# Spin and orbital angular momentum of light: a wrong split and its repair

## 1. Premises

**Field.** SI units, free field, so $\nabla\cdot\mathbf E=0$. Fields and gauge functions fall off fast enough for surface terms to vanish. Repeated Cartesian indices are summed. Write $\mathbf A=\mathbf A^\perp+\nabla\chi$ with $\nabla\cdot\mathbf A^\perp=0$. A gauge transformation changes $\chi$ and leaves $\mathbf A^\perp$ alone.

With $\mathbf B=\nabla\times\mathbf A$,

$$\mathbf r\times(\mathbf E\times\mathbf B)=E_i(\mathbf r\times\nabla)A_i+\mathbf E\times\mathbf A+(\mathbf r\times\mathbf A)\,\nabla\cdot\mathbf E-\partial_i\big[E_i\,\mathbf r\times\mathbf A\big].$$

The third term is zero and the fourth integrates to zero. In any gauge the angular momentum is therefore

$$\mathbf J=\varepsilon_0\int \mathbf r\times(\mathbf E\times\mathbf B)\,d^3r=\varepsilon_0\int E_i(\mathbf r\times\nabla)A_i\,d^3r+\varepsilon_0\int\mathbf E\times\mathbf A\,d^3r. \tag{1}$$

**Modes.** Let $\omega=c|\mathbf k|$ and $\mathbf n=\mathbf k/|\mathbf k|$, with polar angles $\theta,\varphi$. For a vector amplitude $\mathbf a(\mathbf k)$ define

$$\mathbf V[\mathbf a]=\int d^3k\,\sqrt{\frac{\hbar}{2\varepsilon_0\omega(2\pi)^3}}\;\Big[\mathbf a\,e^{i(\mathbf k\cdot\mathbf r-\omega t)}+\text{h.c.}\Big].$$

Put $\mathbf V$ for the potential and $-\partial_t\mathbf V$ for $\mathbf E$ in (1). The $aa$ and $a^\dagger a^\dagger$ terms cancel under $\mathbf k\to-\mathbf k$, in the first integral after an integration by parts. In normal order the two integrals become $Q(\boldsymbol\ell)$ and $Q(\mathbf s)$, where

$$Q(O)=\hbar\int d^3k\;\mathbf a^\dagger O\,\mathbf a,\qquad \boldsymbol\ell=-i\,\mathbf k\times\nabla_{\mathbf k},\qquad (s_k)_{ij}=-i\epsilon_{kij}.$$

The operators $\boldsymbol\ell$ and $\mathbf s$ commute with each other, and each obeys the angular momentum algebra. If $[a_i(\mathbf k),a_j^\dagger(\mathbf k')]=K_{ij}\,\delta^3(\mathbf k-\mathbf k')$, then

$$[Q(O_1),Q(O_2)]=\hbar\,Q(O_1KO_2-O_2KO_1). \tag{2}$$

For a single photon, $\mathbf a$ also denotes its wave function, on which $O$ acts.

**Polarisation vectors.** The fixed circular vectors are $\mathbf u_\pm=(\hat{\mathbf x}\pm i\hat{\mathbf y})/\sqrt2$, with $s_z\mathbf u_\pm=\pm\mathbf u_\pm$. The helicity is $h=\mathbf n\cdot\mathbf s$, which acts as $h\mathbf v=i\,\mathbf n\times\mathbf v$. Its eigenvectors are $\mathbf n$, with eigenvalue 0, and $\mathbf e_\lambda=(\hat{\boldsymbol\theta}+i\lambda\hat{\boldsymbol\varphi})/\sqrt2$, with eigenvalue $\lambda=\pm1$.

**Beam.** A twisted beam has one frequency and wave vectors on a cone of half-angle $0<\theta<\pi/2$ about $z$. It is read as the limit of narrow, normalised packets. Beams are compared at equal photon number.

**Ion.** The quadrupole line of Ca⁺ is modelled by one spinless electron of charge $q$ making an $s\to d$ transition. The nucleus is fixed at the origin, on the beam axis, and the five $d$ sublevels $M$ are degenerate. The coupling is $-\tfrac12 q\,x_ix_j\,\partial_iE_j(0)$, taken in first order.

Introduce the orthonormal rank-2 tensors

$$t_0=\frac{3\hat{\mathbf z}\hat{\mathbf z}-1}{\sqrt6},\qquad t_{\pm1}=\frac{\hat{\mathbf z}\mathbf u_\pm+\mathbf u_\pm\hat{\mathbf z}}{\sqrt2},\qquad t_{\pm2}=\mathbf u_\pm\mathbf u_\pm .$$

Up to a sign, $(t_M)_{ij}x_ix_j=\sqrt{8\pi/15}\;r^2Y_{2M}$. The trace of $x_ix_j$ is a scalar and does not connect $s$ to $d$. For each plane wave $\partial_iE_j\propto n_ia_j$, so the rate into sublevel $M$ is proportional to $|G_M|^2$, with

$$G_M[\mathbf a]=\int_0^{2\pi}\frac{d\varphi}{2\pi}\,(t_M^*)_{ij}\,n_i\,a_j. \tag{3}$$

The wavelength and the radial integral enter through a common factor and cancel in ratios of rates.

## 2. The wrong attempt

**This attempt is wrong, and so are its results. Its equations are marked W and its quantities are primed.**

*Step 1.* Equation (1) holds for the full $\mathbf A$. So expand the full $\mathbf A$ and give each Cartesian component its own oscillator:

$$\mathbf A=\mathbf V[\mathbf a],\qquad \mathbf E=-\partial_t\mathbf A,\qquad K_{ij}=\delta_{ij}. \tag{W1}$$

*Step 2.* Name the two terms of (1) $\mathbf L'=Q(\boldsymbol\ell)$ and $\mathbf S'=Q(\mathbf s)$. With $K=1$, equation (2) hands on the algebra of $\boldsymbol\ell$ and $\mathbf s$ unchanged:

$$[S'_i,S'_j]=i\hbar\epsilon_{ijk}S'_k,\qquad [L'_i,S'_j]=0,\qquad [L'_i,L'_j]=i\hbar\epsilon_{ijk}L'_k. \tag{W2}$$

*Step 3.* These are two independent angular momenta. A twisted photon can then have $S'_z=\hbar$ and $L'_z=m\hbar$, with integer $m$, at any cone angle. Its wave function is

$$\mathbf a'=\mathbf u_+e^{im\varphi}. \tag{W3}$$

In cylindrical coordinates $(\rho,\phi,z)$ this is the Bessel beam $\mathbf u_+J_m(k_\perp\rho)\,e^{im\phi+ik_zz}$, with $k_\perp=(\omega/c)\sin\theta$ and $k_z=(\omega/c)\cos\theta$.

*Step 4.* Insert (W3) in (3), using $\mathbf n\cdot\mathbf u_\pm=\sin\theta\,e^{\pm i\varphi}/\sqrt2$. The integral over $\varphi$ selects $M=m+1$, and

$$G'_2=\frac{\sin\theta}{\sqrt2},\qquad G'_1=\frac{\cos\theta}{\sqrt2},\qquad G'_0=-\frac{\sin\theta}{\sqrt{12}},\qquad G'_{-1}=G'_{-2}=0. \tag{W4}$$

*Wrong answer.* Let $\Gamma_m$ be the rate driven by the beam of winding number $m$. Then

$$\frac{\Gamma'_{-1}}{\Gamma'_{+1}}=\frac16\quad\text{at any }\theta,\qquad \Gamma'_{-2}=\Gamma'_{-3}=0. \tag{W5}$$

The beam that winds against its polarisation would drive the line six times more slowly than the beam that winds with it.

## 3. The symptom

**Gauss's law fails.** The amplitude of $\nabla\cdot\mathbf E$ is proportional to

$$\mathbf n\cdot\mathbf a'=\frac{\sin\theta}{\sqrt2}\,e^{i(m+1)\varphi}\neq0 .$$

The supposed photon carries a charge density in empty space. A fraction $\tfrac12\sin^2\theta$ of its norm is longitudinal.

For $m=-1$ the divergence is nonzero at the ion itself. Since $a'_z=0$, equation (3) gives $G'_0=-\mathbf n\cdot\mathbf a'/\sqrt6$. The whole of this amplitude is a multiple of a quantity that has to vanish.

The operator $\mathbf S'$ has the same defect. For a wave along $z$,

$$s_x\mathbf u_+=-\hat{\mathbf z}/\sqrt2 .$$

So $S'_x$ turns the polarisation without turning $\mathbf k$, and leads out of the transverse fields.

**The spin depends on the gauge.** Hold the physical $\mathbf E$ fixed and add $\nabla\chi$ to $\mathbf A$. An integration by parts and Faraday's law give

$$\Delta\mathbf S'=\varepsilon_0\int\mathbf E\times\nabla\chi\,d^3r=-\varepsilon_0\int\chi\,\partial_t\mathbf B\,d^3r .$$

Take a cone of waves with polarisation $\mathbf e_+$. A gauge change replaces $\mathbf e_+$ by $\mathbf e_++g\,\mathbf n$ in the potential, with $g$ an arbitrary real number. The cone contains no pair $\pm\mathbf k$, so no $aa$ terms arise. Per photon,

$$S'_z=\hbar\,\mathrm{Re}\big[\mathbf e_+^\dagger s_z(\mathbf e_++g\,\mathbf n)\big]=\hbar\Big(\cos\theta+\frac{g\sin\theta}{\sqrt2}\Big). \tag{4}$$

The same beam can thus be given any spin. In the gauge $A_z=0$, where $g=\tan\theta/\sqrt2$, the value is $\hbar(1+\cos^2\theta)/(2\cos\theta)$. This exceeds $\hbar$, the largest eigenvalue that (W2) allows for one spin-1 particle.

A check of the total misses the fault. By (1), $\Delta\mathbf L'=-\Delta\mathbf S'$, and the sum stays equal to $\mathbf J$.

## 4. The faulty line

The faulty line is **(W1)**: it uses the full $\mathbf A$ where $\mathbf A^\perp$ belongs. The freedom to use any gauge applies to the sum in (1), and Step 1 extends it to the separate terms and to the dynamics.

With the scalar potential $\Phi$,

$$\mathbf E=-\partial_t\mathbf A^\perp-\nabla(\Phi+\partial_t\chi).$$

Gauss's law and the decay at infinity remove the gradient term. Hence $\chi$ appears in neither $\mathbf E$ nor $\mathbf B$ and carries no energy. There are two oscillators for each $\mathbf k$, and (W1) has added a third along $\mathbf n$.

## 5. The mended derivation

**Definitions.** Use (1) with the transverse potential:

$$\mathbf L=\varepsilon_0\int E_i(\mathbf r\times\nabla)A^\perp_i\,d^3r,\qquad \mathbf S=\varepsilon_0\int\mathbf E\times\mathbf A^\perp\,d^3r,\qquad \mathbf J=\mathbf L+\mathbf S. \tag{5}$$

Both parts are gauge invariant, because $\mathbf E$ and $\mathbf A^\perp$ are.

**Quantisation.** Write $\mathbf a=\sum_\lambda\mathbf e_\lambda a_\lambda$, with $[a_\lambda(\mathbf k),a^\dagger_{\lambda'}(\mathbf k')]=\delta_{\lambda\lambda'}\delta^3(\mathbf k-\mathbf k')$. Then (W1) is replaced by

$$\mathbf A^\perp=\mathbf V[\mathbf a],\qquad \mathbf E=-\partial_t\mathbf A^\perp,\qquad K=\sum_\lambda\mathbf e_\lambda\mathbf e_\lambda^\dagger=1-\mathbf n\mathbf n^{T}\equiv P. \tag{6}$$

Since $P\mathbf a=\mathbf a$, we have $Q(O)=Q(POP)$, and (2) becomes

$$[Q(O_1),Q(O_2)]=\hbar\,Q\big([PO_1P,\,PO_2P]\big). \tag{7}$$

The operators are projected first and commuted afterwards.

**Spin.** For transverse $\mathbf v$ and $\mathbf w$, the vector $\mathbf v^\dagger\mathbf s\,\mathbf w=-i\,\mathbf v^*\times\mathbf w$ is parallel to $\mathbf n$. Therefore $Ps_iP=n_ih$, and

$$\mathbf S=\hbar\int d^3k\;\mathbf n\,\big(a_+^\dagger a_+-a_-^\dagger a_-\big). \tag{8}$$

The three matrices $n_ih$ are multiples of one matrix, so $[S_i,S_j]=0$.

To locate the commutator of (W2), insert $1=P+\mathbf n\mathbf n^T$ between the factors of $P[s_i,s_j]P$. The term with $P$ vanishes, which leaves

$$P\big(s_i\,\mathbf n\mathbf n^Ts_j-s_j\,\mathbf n\mathbf n^Ts_i\big)P=i\epsilon_{ijk}\,n_kh .$$

Between transverse states, the whole of the wrong spin commutator passes through the spurious oscillator.

**Total.** The operator $\boldsymbol\ell+\mathbf s$ generates the rotations $\mathbf a(\mathbf k)\to R\,\mathbf a(R^{-1}\mathbf k)$. Under them $P$ and $h$ are invariant and $\mathbf n$ is a vector. So $\boldsymbol\ell+\mathbf s$ commutes with $P$ and $h$, and $[\ell_i+s_i,n_j]=i\epsilon_{ijk}n_k$. Equation (7) gives

$$[J_i,J_j]=i\hbar\epsilon_{ijk}J_k,\qquad [J_i,S_j]=i\hbar\epsilon_{ijk}S_k .$$

**Orbital part.** Put $\mathbf L=\mathbf J-\mathbf S$. Then $[L_i,S_j]=[J_i,S_j]$ and $[L_i,L_j]=i\hbar\epsilon_{ijk}(J_k-2S_k)$. The mended algebra is

$$\boxed{[S_i,S_j]=0,\qquad [L_i,S_j]=i\hbar\epsilon_{ijk}S_k,\qquad [L_i,L_j]=i\hbar\epsilon_{ijk}(L_k-S_k)} \tag{9}$$

**Consequences.**

- For $\mathbf X=\alpha\mathbf J+\beta\mathbf S$ with constant coefficients, $[X_i,X_j]=i\hbar\epsilon_{ijk}(\alpha^2J_k+2\alpha\beta S_k)$. The rotation algebra requires $\alpha^2=\alpha$ and $2\alpha\beta=\beta$. The only nonzero solution is $\alpha=1$, $\beta=0$: among these combinations $\mathbf L+\mathbf S$ alone generates rotations.
- By (8), $e^{-i\gamma S_z/\hbar}$ multiplies a one-photon helicity amplitude by $e^{-i\lambda\gamma\cos\theta}$. It turns each polarisation about its own $\mathbf n$ through the angle $\gamma\cos\theta$, and the field stays transverse.
- $L_z$ and $S_z$ commute. On the cone their common eigenfunctions are $\mathbf e_\lambda e^{iM\varphi}$, with $J_z=M\hbar$, $S_z=\lambda\hbar\cos\theta$ and $L_z=(M-\lambda\cos\theta)\hbar$. The separate eigenvalues need not be integer multiples of $\hbar$.

## 6. Size of the error for the model ion

Take an assumed cone half-angle $\theta=$ 0.3 rad. All numbers below belong to the model of Section 1.

**The physical beam.** The photon described by the potential (W3) is its normalised transverse part,

$$\mathbf a=\frac{P\mathbf a'}{\sqrt N},\qquad N=1-\tfrac12\sin^2\theta=\tfrac12(1+\cos^2\theta). \tag{10}$$

The discarded longitudinal weight is 4.37 %. Since $P$ commutes with $\ell_z+s_z$, the beam keeps $J_z=(m+1)\hbar$. The selection rule $M=m+1$ survives, so it too misses the fault.

**Spin and orbital parts.** The helicity weights are $|\mathbf e_\lambda^\dagger\mathbf a|^2=(1+\lambda\cos\theta)^2/(4N)$. With (8),

$$\langle S_z\rangle=\hbar\,\frac{2\cos^2\theta}{1+\cos^2\theta},\qquad \langle L_z\rangle=(m+1)\hbar-\langle S_z\rangle .$$

This gives $\langle S_z\rangle/\hbar=$ 0.954 in place of 1. For $m=-1$ it gives $\langle L_z\rangle/\hbar=$ −0.954 in place of $-1$.

For the pure-helicity beam of (4), the spin per photon is $S_z/\hbar=$ 0.9553. The full potential in the gauge $A_z=0$ gives 1.001 instead.

**Quadrupole amplitudes.** Subtract the longitudinal part of $\mathbf a'$ in (3):

$$\sqrt N\,G_M=G'_M-\frac{\sin\theta}{\sqrt2}\,\tau_M,\qquad \tau_M=e^{iM\varphi}(t_M^*)_{ij}n_in_j .$$

The tensors of Section 1 give $\tau_0=(3\cos^2\theta-1)/\sqrt6$, $\tau_{\pm1}=\sin\theta\cos\theta$ and $\tau_{\pm2}=\tfrac12\sin^2\theta$. The last two columns of the table are the rates in a common unit.

| $m$ | $M$ | mended $\sqrt N\,G_M$ | wrong $\lvert G'_M\rvert^2$ | mended $\lvert G_M\rvert^2$ |
|---|---|---|---|---|
| $+1$ | $2$ | $N\sin\theta/\sqrt2$ | 0.0437 | 0.0418 |
| $0$ | $1$ | $\cos^3\theta/\sqrt2$ | 0.456 | 0.397 |
| $-1$ | $0$ | $-3\sin\theta\cos^2\theta/\sqrt{12}$ | 0.00728 | 0.0570 |
| $-2$ | $-1$ | $-\sin^2\theta\cos\theta/\sqrt2$ | 0 | 0.00364 |
| $-3$ | $-2$ | $-\sin^3\theta/\sqrt8$ | 0 | 8.71 × 10⁻⁵ |

The beams $m=-2$ and $m=-3$ do drive the line, against (W5). For the other three, the ratio of mended to wrong rate is:

- $m=+1$: $N=$ 0.956, tending to 1 as $\theta\to0$;
- $m=0$: $\cos^4\theta/N=$ 0.871, tending to 1;
- $m=-1$: $9\cos^4\theta/N=$ 7.84, tending to 9.

The error for $m=-1$ persists in the paraxial limit, although the longitudinal weight goes to zero. The projection gives the field a $z$ component of order $\theta$, which varies along $z$ with the full wave number. Its gradient is of the same order as the transverse gradient kept in (W4), and it triples the amplitude.

**The mended answer.** In place of the ratio $1/6$ in (W5),

$$\boxed{\frac{\Gamma_{-1}}{\Gamma_{+1}}=\frac{6\cos^4\theta}{(1+\cos^2\theta)^2}} \tag{11}$$

This tends to $3/2$ as $\theta\to0$. It exceeds 1 for $\cos^2\theta>1/(\sqrt6-1)$, that is, for $\theta$ below 0.591 rad.

At the assumed angle the ratio is 1.37, so (W5) is too small by a factor of 8.20. The wrong attempt reverses the order of the two rates: the beam that winds against its polarisation drives the model line faster.

The mended ratio (11) is compared with the constant $1/6$ of (W5) as the cone half-angle $\theta$ varies, at equal photon number in the two beams. The gap is widest in the paraxial limit, where the mended curve tends to $3/2$, nine times the wrong value. As the cone opens, the curve falls through 1 at $\theta=$ 0.591 rad, crosses the wrong value only at $\theta=$ 1.11 rad and tends to zero as $\theta\to\pi/2$.

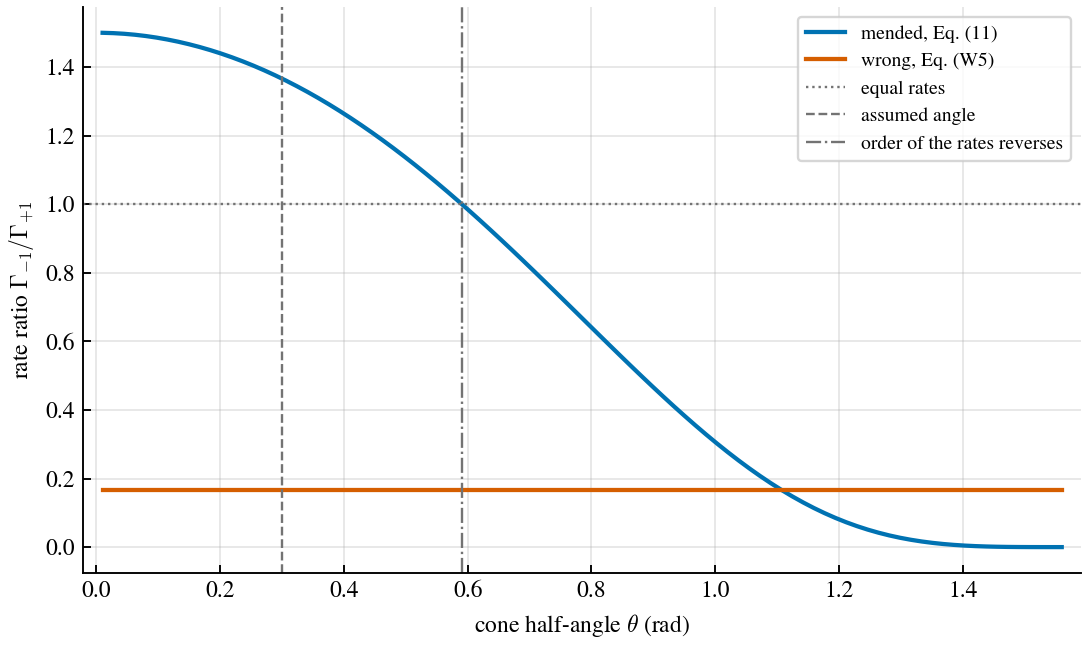

